CUBE-ROOT DECAY OF METASTABLE DONOR ACTIVATION
Examination problem with solution key

PROBLEM

An epitaxial germanium film has been doped with phosphorus during growth. Its electron density exceeds what a later isothermal furnace step can preserve. Model the loss of carriers during that step.

Premises and conventions:

• The film is uniform. D⁺ is an ionised donor on a lattice site, V is a vacancy, e⁻ is a conduction electron, and square brackets denote number densities.
• Neutral vacancies are held at a fixed density [V⁰] by a source. They take up two electrons and then bind a donor. Both steps stay in equilibrium and obey mass action with constant coefficients:
  V⁰ + 2e⁻ ⇌ V²⁻, with [V²⁻] = K₁[V⁰]n²
  D⁺ + V²⁻ ⇌ (DV)⁻, with [(DV)⁻] = K₂[D⁺][V²⁻]
• The mobile pair is captured irreversibly:
  (DV)⁻ + D⁺ → D₂V, with c[(DV)⁻][D⁺] events per volume and time.
• Holes are left out of the charge balance. The charge on free V²⁻ is removed by the limit K₁[V⁰] → 0, K₂ → ∞ at fixed κ = K₁K₂[V⁰].
• No D₂V is present at t = 0, and n₀ is the electron density at that time.

Data: film A starts at n₀ = 10²⁰ cm⁻³ and film B at n₀ = 4 × 10¹⁹ cm⁻³. Both have the assumed capture coefficient c = 2 × 10⁻²¹ cm³/s and the assumed pairing coefficient κ = 5 × 10⁻⁴² cm⁶. All computed densities and times are therefore results of the model.

(a) Find the rate law when the pairs hold a vanishing share of the donors.
(b) Reduce the problem to its smallest model and solve it.
(c) Evaluate film A.
(d) Show how the initial activation is forgotten, using films A and B.
(e) Find the rate constant and the initial density of a film from two later readings.
(f) Solve the model again with a finite pair density.
(g) State the general late-time law and compare both models with it.

SOLUTION

(a) Rate law

Combining the two equilibria gives

[(DV)⁻] = κn²[D⁺].

Let κ → 0 while k = cκ stays fixed. The pairs then hold a vanishing share of the donors but still carry a finite reaction flux. Charge neutrality becomes n = [D⁺], so the pair density is κn³. The event rate per volume is

c · κn³ · n = kn⁴.

Adding the three reaction steps gives

2D⁺ + 2e⁻ + V⁰ → D₂V.

Charge and atoms balance: two positive donors and two electrons turn into one neutral complex. Each event therefore removes two carriers, and

dn/dt = −2kn⁴.

The factor 2 is the number of carriers lost per event. Three powers of n come from the pair density and the fourth from the capturing donor. The unit of k is cm⁹/s.

(b) Smallest model and its solution

Two donor states suffice: active, with density n, and bound in D₂V, with complex density s. The pair is an intermediate of vanishing population. Donor conservation reads

n + 2s = n₀, so s = (n₀ − n)/2.

One variable remains. Separate it and integrate from the start to time t:

∫ from n to n₀ of du/(2ku⁴) = t

(n⁻³ − n₀⁻³)/(6k) = t.

Hence

n(t) = [n₀⁻³ + 6kt]^(−1/3).

An equivalent form with a dimensionless bracket is

n(t) = n₀[1 + 6kn₀³t]^(−1/3).

Check by differentiation: dn/dt = −(1/3) · 6k · [n₀⁻³ + 6kt]^(−4/3) = −2kn⁴. At t = 0 the expression returns n₀.

The coefficient 6 is the product of two carriers per event and the factor 3 from differentiating n⁻³. In the variable n⁻³ the decay is a straight line of slope 6k, and n₀ enters through the intercept.

(c) Film A

The rate constant is k = cκ = 1.00 × 10⁻⁶² cm⁹/s.

The density halves when n⁻³ has grown from n₀⁻³ to 8n₀⁻³. This takes

t½ = 7/(6kn₀³) = 117 s.

The next halving takes n⁻³ from 8n₀⁻³ to 64n₀⁻³, a growth of 56n₀⁻³. It therefore lasts eight times as long as the first. An exponential decay would have equal halving times.

Densities in film A:

t = 100 s: n = 5.23 × 10¹⁹ cm⁻³
t = 600 s: n = 3.00 × 10¹⁹ cm⁻³
t = 1800 s: n = 2.09 × 10¹⁹ cm⁻³
t = 7200 s: n = 1.32 × 10¹⁹ cm⁻³

At t = 1800 s the complex density is s = 3.95 × 10¹⁹ cm⁻³. Twice this value plus n restores n₀.

The slope on a double logarithmic plot follows from the solution:

d ln n/d ln t = −2kn³t = −(1/3)[1 − (n/n₀)³].

It starts at zero and tends to −1/3. At t = 1800 s its magnitude is 0.330.

(d) Loss of memory

For two films with the same k, subtract the two straight lines:

n_A⁻³ − n_B⁻³ = n_A0⁻³ − n_B0⁻³.

This difference is constant in time. Both inverse cubes grow without bound, so their ratio tends to 1, and so does the ratio of the densities. What is forgotten is the relative difference in n, while the difference of the inverse cubes survives.

Densities in film B and the ratio n_A/n_B:

t = 0: n_B = 4 × 10¹⁹ cm⁻³, ratio 2.50
t = 100 s: n_B = 3.59 × 10¹⁹ cm⁻³, ratio 1.456
t = 600 s: n_B = 2.69 × 10¹⁹ cm⁻³, ratio 1.117
t = 1800 s: n_B = 2.01 × 10¹⁹ cm⁻³, ratio 1.043
t = 7200 s: n_B = 1.31 × 10¹⁹ cm⁻³, ratio 1.011

The common late-time law is obtained by dropping n₀⁻³ against 6kt:

n_late = (6kt)^(−1/3).

At t = 7200 s it gives 1.32 × 10¹⁹ cm⁻³. Both films lie below this value, because the term n₀⁻³ is positive.

Films A and B are compared with the common late-time law in a double logarithmic plot of n against t, with n₀ = 10²⁰ cm⁻³ for film A, n₀ = 4 × 10¹⁹ cm⁻³ for film B and k = 1.00 × 10⁻⁶² cm⁹/s for both. Each film starts on a plateau at its own n₀, then bends over and approaches the straight line of slope −1/3 from below. Film A, which starts higher, joins the line earlier.

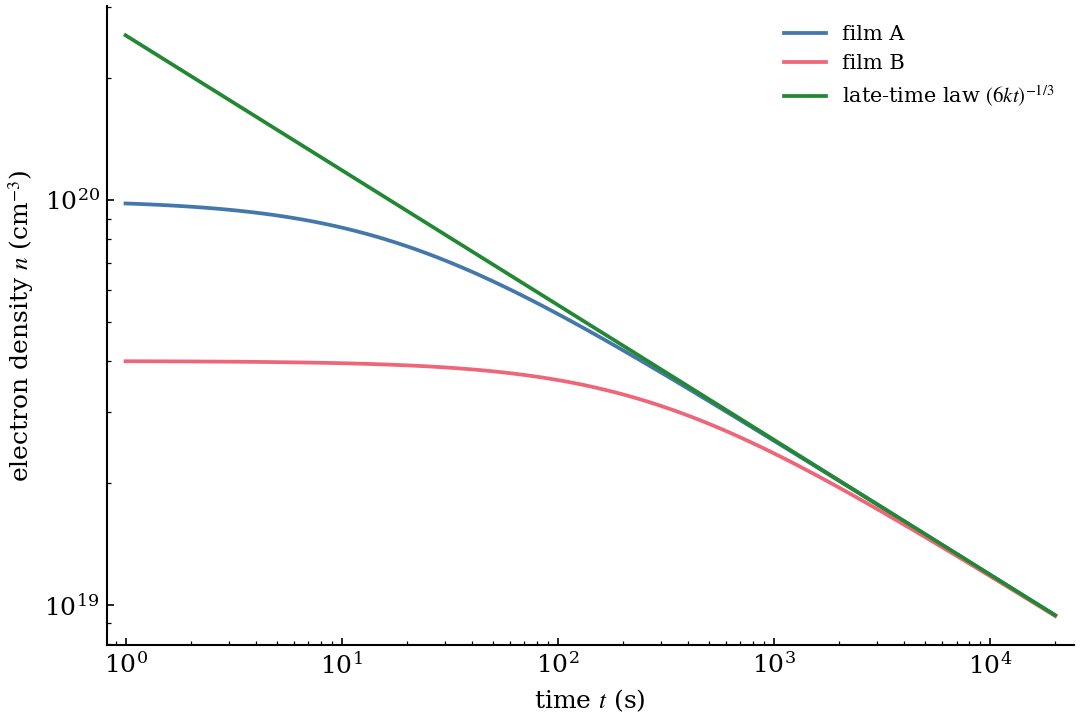

The approach can be made quantitative. Put z = 1/(6kt) and expand each solution for small z:

n = z^(1/3)[1 + n₀⁻³z]^(−1/3) = z^(1/3)[1 − n₀⁻³z/3 + …].

The leading difference between the films is therefore

n_A − n_B ≈ (1/3)(n_B0⁻³ − n_A0⁻³)(6kt)^(−4/3).

It falls as t^(−4/3), one full power of t faster than the densities themselves.

The time at which the ratio n_A/n_B has dropped to a chosen value r > 1 follows from

n_B0⁻³ + 6kt = r³(n_A0⁻³ + 6kt),

t_r = (n_B0⁻³ − r³n_A0⁻³)/[6k(r³ − 1)].

For r = 1.05 this is 1530 s.

For a small change in the starting value, differentiation gives

d ln n/d ln n₀ = (n/n₀)³.

In film A at t = 1800 s this sensitivity is 0.00917. A small relative change in n₀ reaches n multiplied by this factor.

(e) Rate constant and initial density from two readings

A film C of unknown history within the same step obeys the same rate law with its own constant k. The made-up readings are

n_a = 3 × 10¹⁹ cm⁻³ at t_a = 600 s
n_b = 1.5 × 10¹⁹ cm⁻³ at t_b = 7200 s.

Subtracting the two inverse cubes removes n₀:

k = (n_b⁻³ − n_a⁻³)/[6(t_b − t_a)] = 6.55 × 10⁻⁶³ cm⁹/s.

The rate constant is thus found without knowledge of the initial activation. Extrapolating the straight line back to t = 0 gives the initial density:

n₀ = [n_a⁻³ − 6kt_a]^(−1/3) = 4.20 × 10¹⁹ cm⁻³.

The bracket must be positive for the readings to fit the model, and here it is. Interpolation to t = 1800 s gives n = 2.28 × 10¹⁹ cm⁻³, a value that a third reading could test.

The loss of memory reappears as an amplification of errors. Insert k into the expression for n₀:

n₀⁻³ = (t_b n_a⁻³ − t_a n_b⁻³)/(t_b − t_a).

Differentiation at fixed n_b, t_a and t_b gives

d ln n₀/d ln n_a = [t_b/(t_b − t_a)](n₀/n_a)³.

For these readings the factor is 3. A small relative error in n_a enters the inferred n₀ multiplied by this number.

(f) Finite pair density

Now keep κ finite. A donor has three states: D⁺, (DV)⁻ and D₂V. Write D = [D⁺], P = [(DV)⁻] and x = κn². Pair equilibrium and charge neutrality read

P = xD, n = D − P.

Hence

D = n/(1 − x), P = xn/(1 − x), with 0 ≤ x < 1.

The density of donors outside D₂V is

T = D + P = n(1 + x)/(1 − x).

Pairing leaves T unchanged, and each capture lowers it by two:

dT/dt = −2cPD = −2kn⁴/(1 − x)².

Since x depends on n, the derivative of T is

dT/dn = (1 + 4x − x²)/(1 − x)².

Dividing the two expressions cancels the factor (1 − x)²:

dn/dt = −2kn⁴/(1 + 4κn² − κ²n⁴).

Separation gives a closed relation between n and t:

n⁻³ − n₀⁻³ + 12κ(1/n − 1/n₀) + 3κ²(n − n₀) = 6kt.

For κ → 0 at fixed k the result of part (b) returns.

For film A the starting value is κn₀² = 0.0500. With the same n₀ the initial donor density outside D₂V is 1.11 × 10²⁰ cm⁻³, which exceeds n₀ because each pair holds a donor and also carries a negative charge.

Solving the closed relation for n gives the following densities, listed with their ratio to the two-state result of part (c):

t = 100 s: n = 5.36 × 10¹⁹ cm⁻³, ratio 1.026
t = 600 s: n = 3.04 × 10¹⁹ cm⁻³, ratio 1.013
t = 1800 s: n = 2.11 × 10¹⁹ cm⁻³, ratio 1.007
t = 7200 s: n = 1.33 × 10¹⁹ cm⁻³, ratio 1.003

The ratios exceed 1, as the rate law requires: 4x − x² = x(4 − x) is positive for 0 < x < 1, so the denominator exceeds 1 and slows the decay.

(g) General statement and comparison

Both models have the form

dn/dt = −2kn⁴g(n),

where g is continuous and positive on 0 ≤ n ≤ n₀ and g(0) = 1. For this whole class the claim is

n(t) · (6kt)^(1/3) → 1 as t → ∞, whatever the value of n₀.

Proof. The inverse cube obeys

d(n⁻³)/dt = 6kg(n).

On the closed interval g has a positive minimum g_min. Therefore n⁻³ ≥ n₀⁻³ + 6kg_min t, which grows without bound, and n → 0. Continuity then gives g(n(t)) → 1. Integrate the equation for n⁻³ and divide by t:

n⁻³/t = n₀⁻³/t + 6k · (time average of g from 0 to t).

The first term vanishes. The time average of a bounded quantity that tends to 1 also tends to 1. Hence n⁻³/t → 6k, which is the claim.

Comparison with the two models:

Two states: g = 1. The inverse cube is linear at all times, and n₀ adds a constant to it. The relative deviation of n from (6kt)^(−1/3) is −n₀⁻³/(18kt) to leading order.

Three states: g = 1/(1 + 4κn² − κ²n⁴). The closed relation of part (f) can be written as

n(6kt)^(1/3) = [1 + 12κn² − Gn³ + 3κ²n⁴]^(1/3),

with G = n₀⁻³ + 12κ/n₀ + 3κ²n₀. For small n the right side is 1 + 4κn² + …, so

n ≈ (6kt)^(−1/3)[1 + 4κ(6kt)^(−2/3)].

The leading correction contains κ and not n₀. The initial density enters through G at the next order, n³. The storage of donors in pairs thus changes the approach to the late-time law, but neither its exponent nor its prefactor.

The exponent itself is set by the pair density. Let that density be proportional to n^q with q > 0, while one D⁺ captures the pair and two carriers are lost per event. With a rate constant k_q the rate law and its solution are

dn/dt = −2k_q n^(q+1), n = [n₀^(−q) + 2q k_q t]^(−1/q).

The doubly negative vacancy bound to one donor gives q = 3. This yields the coefficient 6 and the cube root.

FINAL RESULT

Under the stated premises, with vanishing pair population,

n(t) = [n₀⁻³ + 6kt]^(−1/3), and n(t) → (6kt)^(−1/3) at late times.

The late density is fixed by the rate constant and the elapsed time, and the initial activation drops out of its leading term.